# How much can a cross-linking resist reflow before it gels?

## Question

I hard bake SU-8 microstructures, and I would like surface tension to smooth out a ripple on their top faces during that bake. In my model the resist starts as a viscous liquid and cross-links on the hot plate. The conversion rises linearly until the gel point at time $t_g$, and the viscosity diverges as

$$\eta(t)=\eta_0\,(1-t/t_g)^{-s}.$$

At constant viscosity a ripple decays exponentially, so I could reach any smoothness by waiting. What replaces that result here? Is there a limit on the reflow, and does a longer bake gain anything once the gel has formed? I would like to see the smallest model that can be solved by hand, with numbers, and to know how much of it carries over to a shape that is not a small ripple.

## Answer

There is a limit. Under the premises below, a small sinusoidal ripple with initial amplitude $a_0$ and initial decay rate $\Gamma_0$ reaches the gel point with the amplitude

$$a(t_g)=a_0\exp\left(-\frac{\Gamma_0\,t_g}{s+1}\right),$$

and further baking gives no more viscous levelling. The whole bake is worth a time $t_g/(s+1)$ at the initial viscosity. A single Fourier mode is enough to show this. The equivalent time then carries over to large deformations, while the exponential form belongs to small amplitudes.

### Premises

1. The resist is an incompressible Newtonian liquid whose viscosity $\eta(t)$ is the same at every point. The model contains no inertia, gravity, elasticity, shrinkage or evaporation.
2. The temperature is constant from $t=0$ on, and so is the surface tension $\gamma$. The gas above the resist exerts no shear stress, and its pressure is taken as zero.
3. The substrate is rigid, and the liquid does not slip on it.
4. The conversion $X$ starts at $X_0$, below the gel conversion $X_g$, and rises as $X=X_0+(X_g-X_0)\,t/t_g$. The viscosity is proportional to $(X_g-X)^{-s}$ with $s>0$.
5. At and beyond the gel point the material is a solid with zero fluidity, $1/\eta=0$.

Premise 4 gives $X_g-X=(X_g-X_0)(1-t/t_g)$, which reproduces your viscosity law with $\eta_0$ the viscosity at the start of the bake. Together with premise 5 it fixes the relative fluidity:

$$\frac{\eta_0}{\eta(t)}=\begin{cases}(1-t/t_g)^s, & 0\le t<t_g,\\ 0, & t\ge t_g.\end{cases}\tag{1}$$

### The smallest model: one mode

Treat the top of a wide structure as a laterally unbounded film on a substrate at $z=0$, with its surface at

$$h(x,t)=h_0+a(t)\cos kx,\qquad k=2\pi/\lambda .$$

Work to first order in $a$, which requires $|a|\ll h_0$ and $k|a|\ll1$. At this order different wavenumbers do not couple, so the amplitude $a$ is the single degree of freedom.

The velocity $\mathbf v=(u,w)$ and the pressure $p$ obey the Stokes equations, $\nabla p=\eta\nabla^2\mathbf v$ and $\nabla\cdot\mathbf v=0$. Put $\zeta=kz$ and $H=kh_0$, and let a prime denote $d/d\zeta$. Incompressibility and the horizontal force balance are satisfied by

$$w=W(\zeta)\cos kx,\qquad u=-W'\sin kx,\qquad p=\eta k\,(W'''-W')\cos kx .$$

The vertical force balance then requires $W''''-2W''+W=0$. No slip means $W=W'=0$ at $\zeta=0$, which leaves the two solutions $\sinh\zeta-\zeta\cosh\zeta$ and $\zeta\sinh\zeta$. Zero shear stress at the surface means $W''+W=0$ at $\zeta=H$, which fixes their ratio. With $S=\sinh H$ and $C=\cosh H$,

$$W=c\,\bigl[(C+HS)(\sinh\zeta-\zeta\cosh\zeta)+HC\,\zeta\sinh\zeta\bigr].$$

The constant $c$ follows from the normal stress balance at the surface, $-p+2\eta\,\partial_z w=\gamma\,\partial_x^2h$. Its left side is $\eta k\,(3W'-W''')\cos kx$, and at $\zeta=H$ the condition becomes

$$2\eta k\,c\,(C^2+H^2)=-\gamma k^2a .$$

The surface moves with the liquid, so $da/dt=W(H)=c\,(SC-H)$. Eliminating $c$ gives

$$\frac{da}{dt}=-\Gamma_0\,\frac{\eta_0}{\eta(t)}\,a,\tag{2}$$

where

$$\Gamma_0=\frac{\gamma k}{2\eta_0}\,f(H),\qquad f(H)=\frac{\sinh H\cosh H-H}{\cosh^2H+H^2}.\tag{3}$$

The Stokes equations contain no time derivative, so this calculation holds at each instant with the viscosity of that instant. For a thin film, $H\ll1$, we have $f\to\tfrac23H^3$ and $\Gamma_0\to\gamma h_0^3k^4/(3\eta_0)$. For a deep one, $H\gg1$, we have $f\to1$ and $\Gamma_0\to\gamma k/(2\eta_0)$.

### Solution in closed form

Define the flow time

$$\tau(t)=\int_0^t\frac{\eta_0}{\eta(t')}\,dt' .\tag{4}$$

It is a clock that runs at a rate proportional to the fluidity. In terms of it, (2) reads $da/d\tau=-\Gamma_0a$, so that

$$a(t)=a_0\,e^{-\Gamma_0\tau(t)} .\tag{5}$$

Inserting (1) into (4) gives

$$\tau(t)=\begin{cases}\tau_g\left[1-(1-t/t_g)^{s+1}\right], & t<t_g,\\ \tau_g, & t\ge t_g,\end{cases}\qquad \tau_g=\frac{t_g}{s+1}.\tag{6}$$

The clock advances until the gel point and then stops. For every bake time $t\ge t_g$, therefore,

$$\boxed{\;\frac{a(t)}{a_0}=e^{-\Lambda},\qquad \Lambda=\frac{\Gamma_0\,t_g}{s+1}\;}\tag{7}$$

Since $\tau(t)\le\tau_g$ at all times, $1-e^{-\Lambda}$ is the largest fraction of the ripple that a bake of any length removes. The factor $1/(s+1)$ is the average of the relative fluidity (1) over the interval from $0$ to $t_g$.

Equations (5) and (6) also show how the limit is approached. Before gelation,

$$\ln\frac{a(t)}{a(t_g)}=\Lambda\,(1-t/t_g)^{s+1},$$

so the amplitude arrives at its final value with zero slope. By the time $t_g/2$, the fraction $1-2^{-(s+1)}$ of the total logarithmic decay $\Lambda$ has already taken place.

### Numbers

Take a model resist with the following assumed parameters: $\gamma$ = 0.03 N/m, $\eta_0$ = 10000 Pa s, $t_g$ = 300 s and $s$ = 2. All results below describe this model and are not data for SU-8. Let the film be 10 µm thick, with a ripple of wavelength 100 µm and initial amplitude 100 nm.

Then $H$ = 0.628 and $f(H)$ = 0.0970, and (3) gives an initial decay time $1/\Gamma_0$ = 109 s. The available flow time is $\tau_g$ = 100 s, so $\Lambda$ = 0.914. The last column of the table shows what a liquid would do if it kept the viscosity $\eta_0$.

| $t/t_g$ | $\eta/\eta_0$ | $\tau$ (s) | $a$ with curing (nm) | $a$ at constant viscosity (nm) |
|---|---|---|---|---|
| 0 | 1 | 0 | 100 | 100 |
| 1/4 | 1.78 | 57.8 | 58.9 | 50.4 |
| 1/2 | 4 | 87.5 | 44.9 | 25.4 |
| 3/4 | 16 | 98.4 | 40.7 | 12.8 |
| 1 | $\infty$ | 100 | 40.1 | 6.44 |
| 2 | $\infty$ | 100 | 40.1 | 0.414 |

The ripple freezes at 40.1 % of its initial height. The first half of the time to gelation supplies 87.5 % of the logarithmic decay. Holding the viscosity at $\eta_0$ until $t_g$ and then switching the flow off would predict a remainder of 6.44 %, because it overstates the exponent by the factor $s+1$.

How much does a longer bake gain? The plot follows the ripple of wavelength 100 µm on the 10 µm film, with $t_g$ = 300 s and $s$ = 2: the curing resist starts out like a liquid of constant viscosity $\eta_0$, but it levels off at 40.1 nm and gains nothing after the gel point. The liquid of constant viscosity passes through that same amplitude at $\tau_g$ = 100 s and goes on decaying towards zero.

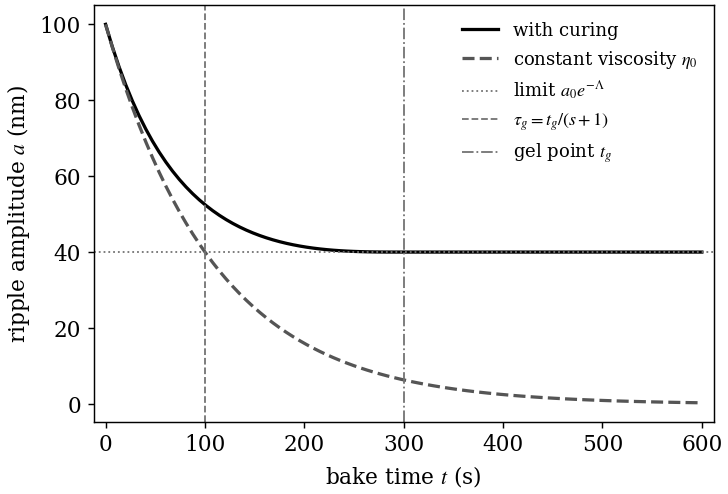

A small ripple of any profile is a sum of Fourier modes, and each is multiplied by its own $e^{-\Lambda}$. From (3) and (7),

$$\Lambda=\frac{\gamma\,\tau_g}{2\eta_0h_0}\,Hf(H),\qquad \frac{df}{dH}=\frac{2H^2\cosh^2H}{(\cosh^2H+H^2)^2}>0 .$$

Thus $\Lambda$ rises monotonically from zero to infinity as $k$ increases, and the bake acts as a low-pass filter on the surface profile. For the same film:

| $\lambda$ (µm) | $H$ | $\Lambda$ | Surviving fraction $e^{-\Lambda}$ |
|---|---|---|---|
| 50 | 1.26 | 6.58 | 0.00139 |
| 70 | 0.898 | 2.67 | 0.0691 |
| 100 | 0.628 | 0.914 | 0.401 |
| 150 | 0.419 | 0.234 | 0.791 |
| 200 | 0.314 | 0.0827 | 0.921 |

There is one wavelength at which $\Lambda=1$, here $\lambda_c$ = 97.2 µm. Every longer mode keeps more than $1/e$ of its amplitude, however long the bake lasts.

### Comparison with the general statement

Now drop the small amplitude and the film geometry, and keep premises 1 to 5. Consider a body of resist of any smooth shape, whose free surface either does not meet the substrate or meets it along a fixed line. At each instant the flow satisfies

$$\nabla p=\eta\nabla^2\mathbf v,\qquad \nabla\cdot\mathbf v=0,$$

with $\mathbf v=0$ on the substrate and

$$\left[-p\,\mathbb 1+\eta\left(\nabla\mathbf v+\nabla\mathbf v^{T}\right)\right]\mathbf n=-\gamma\kappa\,\mathbf n$$

on the free surface. Here $\mathbf n$ is the outward normal and $\kappa=\nabla\cdot\mathbf n$ is the sum of the principal curvatures.

Because $\eta$ is uniform, all these equations can be written in terms of $p$ and the product $\eta\mathbf v$, with no separate appearance of $\eta$. If $(\mathbf v_0,p)$ is the flow for a given shape at viscosity $\eta_0$, then $(\mathbf v_0\,\eta_0/\eta,\;p)$ is the flow for the same shape at viscosity $\eta$. A material point $\mathbf r$ of the surface therefore moves according to

$$\frac{d\mathbf r}{dt}=\frac{\eta_0}{\eta(t)}\,\mathbf v_0,\qquad\text{that is,}\qquad\frac{d\mathbf r}{d\tau}=\mathbf v_0 .$$

The second equation describes the reflow of a liquid of constant viscosity $\eta_0$, with $\tau$ in the role of time. **The curing resist passes through the same sequence of shapes as that liquid, and it stops at the shape which that liquid reaches at time $t_g/(s+1)$.**

This covers the rounding of edges and the bulging of sidewalls as well as ripples. In particular, any small-amplitude mode that decays as $e^{-\Gamma_0t}$ at constant viscosity is reduced by $e^{-\Gamma_0t_g/(s+1)}$ at gelation, whatever the geometry. The one-mode model gives this same factor and supplies, in (3), the value of $\Gamma_0$ for a film.

### Two cells: the same clock at large amplitude

A two-cell model separates the clock from the exponential. Take two equal cells filled to the heights $h_0(1+b)$ and $h_0(1-b)$, with $0<b<1$. Assume that their pressure difference is proportional to $b$. Assume also that the conductance between them is proportional to $1/\eta$ and to the mean of the cubed heights, following the cubic dependence of the thin-film limit of (3). Since $\tfrac12[(1+b)^3+(1-b)^3]=1+3b^2$, the model is

$$\frac{db}{dt}=-\Gamma_0\,\frac{\eta_0}{\eta(t)}\,b\,(1+3b^2),$$

where $\Gamma_0$ is its initial decay rate at small $b$. Separating the variables shows that $b^2/(1+3b^2)$ decays as $e^{-2\Gamma_0\tau}$. Starting from $b_0$, the value at and after gelation is

$$\frac{b_g}{b_0}=\frac{e^{-\Lambda}}{\sqrt{1+3b_0^2\left(1-e^{-2\Lambda}\right)}} .$$

The cure enters through the same $\Lambda$, as the general argument requires. The reduction factor now depends on the starting amplitude, and it tends to (7) as $b_0\to0$. With $\Lambda$ = 0.914 and $b_0$ = 0.5, the surviving fraction is 0.314, compared with 0.401 for a small ripple.

### What controls the final smoothness

To reduce a small ripple by a factor $R>1$, equation (7) requires $\Lambda\ge\ln R$, or

$$\frac{t_g}{\eta_0}\ge\frac{2(s+1)\ln R}{\gamma k\,f(H)} .$$

For the ripple of wavelength 100 µm and $R$ = 10, the model resist would need a gel time of at least 755 s at the same initial viscosity. At the same gel time it would need an initial viscosity of at most 3970 Pa s.

Bake temperature acts through this ratio. Suppose that $\eta_0\propto e^{E_\eta/k_BT}$ and $t_g\propto e^{E_c/k_BT}$, with constant activation energies $E_\eta$ for flow and $E_c$ for cross-linking, and that $\gamma$ and $s$ do not depend on $T$. Then

$$\frac{d\ln\Lambda}{dT}=\frac{E_\eta-E_c}{k_BT^2}.$$

A hotter bake levels more if $E_\eta>E_c$ and less if $E_\eta<E_c$. Time spent beyond $t_g$ adds nothing to $\tau$ and hence nothing to the levelling. By the same equation (4), a structure that is already past its gel point when the hard bake begins has $\tau=0$ throughout and undergoes no viscous reflow.